# Minimum annealing temperature to recrystallise a bonded amorphous layer

An amorphous layer of thickness $d$ lies between two crystals joined by surface-activated bonding. During an anneal each crystal acts as a seed, and the layer is consumed from both sides. The derivation below gives the lowest temperature at which a hold of duration $t$ removes the whole layer, and then shows what is left where the two grown crystals meet.

## Premises and conventions

The coordinate $x$ runs along the normal of the bonded interface. Crystal 1 fills $x<0$, the amorphous layer fills $0<x<d$, and crystal 2 fills $x>d$ at the start of the anneal. Temperatures are absolute, $k$ is Boltzmann's constant, and $\ln$ is the natural logarithm.

1. The crystal–amorphous fronts are planes, and $d$ is uniform over the bonded area.
2. Crystallisation proceeds by epitaxial growth at the two fronts. No crystals nucleate inside the layer.
3. The amorphous and crystalline phases have equal density, so a front that advances by $\delta$ turns a thickness $\delta$ of amorphous material into the same thickness of crystal.
4. Each front advances into the amorphous material at the speed
$$v(T)=v_0\,e^{-E/kT},\qquad v_0>0,\quad E>0,$$
where $v_0$ and $E$ do not depend on temperature, position or time. Both fronts have the same $v_0$ and $E$ unless different values are introduced explicitly.
5. Growth begins without an incubation time. The temperature is uniform across the layer.
6. The crystals are rigid: they neither rotate nor slide relative to each other during the anneal. A boundary formed between them stays where it forms.

In the first part of the derivation the temperature is constant during the hold, and growth during heating and cooling is left out of the count. Heating is added later.

## Motion of the two fronts

Let $x_1(s)$ and $x_2(s)$ be the positions of the fronts at time $s$ after the start of the hold. Front 1 moves towards larger $x$ and front 2 towards smaller $x$, so that

$$\frac{dx_1}{ds}=v(T),\qquad \frac{dx_2}{ds}=-v(T),\qquad x_1(0)=0,\quad x_2(0)=d.$$

At constant temperature the right-hand sides are constants, and integration gives

$$x_1(s)=v(T)\,s,\qquad x_2(s)=d-v(T)\,s.$$

The remaining amorphous thickness is the distance between the fronts,

$$h(s)=x_2(s)-x_1(s)=d-2v(T)\,s,$$

until it reaches zero. This happens at the time

$$t_c(T)=\frac{d}{2v(T)}=\frac{d}{2v_0}\,e^{E/kT}.$$

The factor 2 counts the fronts: each of them has to cross half of the layer. The meeting plane lies at $x_1(t_c)=d/2$.

## The threshold temperature

The layer is fully consumed within the hold if and only if $t_c(T)\le t$, which is the condition

$$2v_0t\,e^{-E/kT}\ge d.$$

Division by the positive quantity $2v_0t$ gives

$$e^{-E/kT}\ge\frac{d}{2v_0t}.$$

The logarithm is an increasing function, so taking it on both sides preserves the inequality:

$$-\frac{E}{kT}\ge-\ln\frac{2v_0t}{d}.$$

Multiplication by $-1$ reverses it:

$$\frac{E}{kT}\le\ln\frac{2v_0t}{d}.$$

Two cases follow.

**Case $2v_0t>d$.** The logarithm is positive. Multiplying by $T>0$ and dividing by the logarithm gives

$$\boxed{\,T\ge T_{\min}=\frac{E}{k\,\ln(2v_0t/d)}\,}$$

Every step can be reversed, so the condition is both necessary and sufficient under the premises. At $T=T_{\min}$ the fronts meet at the end of the hold.

**Case $2v_0t\le d$.** The logarithm is zero or negative, whereas $E/kT$ is positive at every finite temperature. The inequality then has no solution. The reason is that $v(T)<v_0$ at finite temperature, so the two fronts together cover less than $2v_0t$, which does not exceed $d$.

The argument of the logarithm is a ratio of two lengths: the distance that two fronts would cover at speed $v_0$, and the layer thickness.

## Thickness left by an anneal that is too cold

For $T<T_{\min}$ some amorphous material remains. The definition of $T_{\min}$ can be written as

$$\frac{2v_0t}{d}=e^{E/kT_{\min}}.$$

Substituting this into $h(t)=d-2v_0t\,e^{-E/kT}$ eliminates $v_0$ and $t$:

$$h(t)=d\left\{1-\exp\left[-\frac{E}{k}\left(\frac1T-\frac1{T_{\min}}\right)\right]\right\},\qquad T\le T_{\min}.$$

The expression vanishes at $T=T_{\min}$. It is positive below, because there $1/T>1/T_{\min}$.

## Dependence on time, thickness and kinetic parameters

The inverse of the threshold is linear in the logarithm of the hold time:

$$\frac1{T_{\min}}=\frac kE\ln\frac{2v_0t}{d}.$$

Differentiation with respect to $\ln t$ at fixed $d$, $v_0$ and $E$ gives

$$-\frac1{T_{\min}^2}\frac{\partial T_{\min}}{\partial\ln t}=\frac kE,
\qquad\text{hence}\qquad
\frac{\partial T_{\min}}{\partial\ln t}=-\frac{kT_{\min}^2}{E}.$$

Since $v_0$ enters through the same product $v_0t$, the derivative with respect to $\ln v_0$ has the same value. The thickness enters through $1/d$, so the derivative with respect to $\ln d$ has the opposite sign. A longer hold lowers the threshold and a thicker layer raises it. At fixed $v_0$, $t$ and $d$, the threshold is proportional to $E$.

The gain from the second front follows from the same formula. If one crystal alone seeds the growth, its front must cross the full thickness, and the condition $v(T)t\ge d$ leads to

$$T_{\mathrm{one}}=\frac{E}{k\ln(v_0t/d)},\qquad v_0t>d.$$

Subtracting the inverse temperatures gives

$$\frac1{T_{\min}}-\frac1{T_{\mathrm{one}}}=\frac{k\ln2}{E}>0,$$

so two fronts finish at a lower temperature than one.

## Fronts of unequal speed

Two bonded crystals may expose different crystallographic planes to the layer. Suppose that the speeds are $v_i(T)=v_{0i}e^{-E/kT}$ with $i=1,2$ and a common activation energy. The distance between the fronts is then $d-(v_1+v_2)s$. It vanishes at $t_c=d/(v_1+v_2)$, and the steps that led to the threshold now give

$$T_{\min}=\frac{E}{k\ln[(v_{01}+v_{02})t/d]},\qquad (v_{01}+v_{02})t>d.$$

The fronts meet at

$$x^*=v_1t_c=\frac{v_{01}}{v_{01}+v_{02}}\,d.$$

The common Boltzmann factor has cancelled, so the meeting plane does not move when the annealing temperature is changed. For $v_{01}=v_{02}=v_0$ the earlier results return.

## Growth during heating

Let the temperature rise at a constant rate $\beta>0$ from $T_0$ to a plateau $T_p>T_0$, where it is held for the time $t$. The two fronts are again equal, and growth is counted up to the end of the hold. During heating $ds=dT/\beta$. If no meeting occurred earlier, the total advance of both fronts would be

$$G(T_p)=2v(T_p)\,(t+\tau),\qquad
\tau=\frac1\beta\int_{T_0}^{T_p}\exp\left[\frac Ek\left(\frac1{T_p}-\frac1T\right)\right]dT.$$

The time $\tau$ is the extra hold at $T_p$ that would produce the same growth as the heating. With $a=E/kT_p$ and the substitution $y=T_p/T$, for which $dT=-T_p\,dy/y^2$,

$$\tau=\frac{T_p}{\beta}\int_1^{T_p/T_0}\frac{e^{-a(y-1)}}{y^2}\,dy
<\frac{T_p}{\beta}\int_1^\infty e^{-a(y-1)}\,dy=\frac{T_p}{\beta a}=\frac{kT_p^2}{E\beta}.$$

The inequality holds because $1/y^2<1$ for $y>1$ and because the added part of the integration range contributes a positive amount.

Now let $T_0<T_{\min}$. Written without $\tau$, the total advance is

$$G(T_p)=2v(T_p)t+\frac2\beta\int_{T_0}^{T_p}v(T)\,dT,$$

which increases continuously with $T_p$. It is below $d$ at $T_p=T_0$ and above $d$ at $T_p=T_{\min}$. Hence there is one plateau temperature $T_p^*$ between $T_0$ and $T_{\min}$ at which $G=d$. Solving $2v_0e^{-E/kT_p^*}(t+\tau)=d$ for the exponent gives

$$\frac{E}{kT_p^*}=\ln\frac{2v_0(t+\tau)}{d}=\frac{E}{kT_{\min}}+\ln\left(1+\frac{\tau}{t}\right).$$

Multiplication by $kT_p^*T_{\min}/E$ yields

$$T_{\min}-T_p^*=\frac{kT_p^*T_{\min}}{E}\ln\left(1+\frac\tau t\right).$$

With $\ln(1+u)<u$ for $u>0$, the bound on $\tau$, and $T_p^*<T_{\min}$, this becomes

$$0<T_{\min}-T_p^*<\frac1{\beta t}\left(\frac{kT_{\min}^2}{E}\right)^2.$$

The isothermal formula therefore gives a sufficient plateau temperature when heating is included, and the last expression limits how far the plateau could be lowered.

## What remains at the meeting plane

Consider two crystals of the same material. Let $C_1$ be the set of atomic sites obtained by continuing crystal 1 through all space, and let $\Lambda$ be the lattice of all translations that map $C_1$ onto itself. Continuing crystal 2 gives

$$C_2=\{Q\mathbf r+\mathbf u:\ \mathbf r\in C_1\},$$

where $Q$ is a rotation by an angle $\theta$ and $\mathbf u$ is a displacement. Epitaxial growth places new atoms on the sites of the seed. After the fronts have met, the sites of $C_1$ are occupied for $x<x^*$ and those of $C_2$ for $x>x^*$. The joined body is a single crystal if $C_1=C_2$; otherwise the plane $x^*$ is a boundary.

Assume that $C_1=C_2$. For any $\mathbf a\in\Lambda$, shifting $C_1$ by $\mathbf a$ leaves it unchanged, and therefore shifting $C_2$ by $Q\mathbf a$ leaves $C_2$ unchanged. Since the two sets are equal, $Q\mathbf a\in\Lambda$. Let the columns of the matrix $B$ be a primitive basis of $\Lambda$. Each column of $QB$ is then an integer combination of the columns of $B$:

$$QB=BM,\qquad M=B^{-1}QB,$$

with an integer matrix $M$. The trace is unchanged by a change of basis, so

$$\operatorname{tr}M=\operatorname{tr}Q=1+2\cos\theta$$

must be an integer. For $0<\theta<\pi/3$, however, $1<2\cos\theta<2$, and the trace lies strictly between 2 and 3. This contradicts the assumption. A misorientation in this range therefore leaves a boundary at $x^*$, however complete the recrystallisation.

If $\theta=0$, the sets coincide exactly when $\mathbf u\in\Lambda$, by the definition of $\Lambda$. For any other $\mathbf u$ a boundary with a pure displacement remains. Neither $Q$ nor $\mathbf u$ depends on the annealing temperature or time, because the crystals are rigid. Reaching $T_{\min}$ removes the amorphous layer and leaves the misorientation unchanged.

## Illustration: amorphous silicon between silicon wafers

A model of two bonded silicon wafers has an amorphous layer of thickness 5 nm and is held at constant temperature for one hour, that is, 3600 s. The front kinetics are described by an assumed activation energy of 2.7 eV and an assumed speed prefactor of 3 × 10⁶ m/s, equal for both fronts. The temperatures obtained are results of this model.

The ratio $2v_0t/d$ is 4.32 × 10¹⁸, and its logarithm is 42.91. The threshold is

$$T_{\min}=\frac{E}{k\ln(2v_0t/d)},$$

which evaluates to 730.2 K, or 457.0 °C. At this temperature each front moves at 6.94 × 10⁻⁴ nm/s and covers 2.50 nm during the hold, which is half of the layer.

The remaining amorphous thickness falls ever more steeply with temperature until it reaches zero at the threshold. It is plotted against the hold temperature for three hold times, with $d$ = 5 nm, $E$ = 2.7 eV and $v_0$ = 3 × 10⁶ m/s held fixed. A longer hold shifts the whole curve to lower temperatures, and the vertical line marks $T_{\min}$ for the one-hour hold.

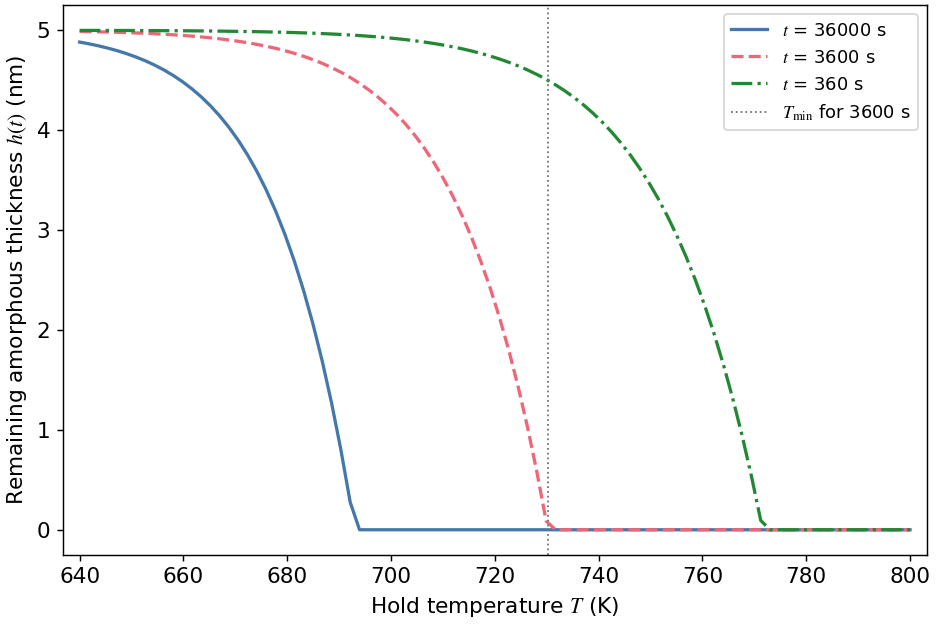

A hold 10 K below the threshold leaves 2.24 nm of amorphous material. With one seeding crystal instead of two, the threshold would be 742.2 K. Raising the assumed activation energy by 0.1 eV at fixed prefactor would raise the two-front threshold by 27.0 K.

If the wafers are heated from 300 K to $T_{\min}$ at 0.2 K/s, the heating is equivalent to 81.4 s of additional hold. The fronts then meet 3519 s after the plateau is reached. For the full one-hour hold, heating at this rate could lower the required plateau by less than 0.40 K.

Let the wafers also be twisted by 1° about their common normal. The trace of the rotation is 2.9997, which is not an integer. The recrystallised model stack therefore contains a twist boundary at its meeting plane, 2.50 nm from each original crystal surface.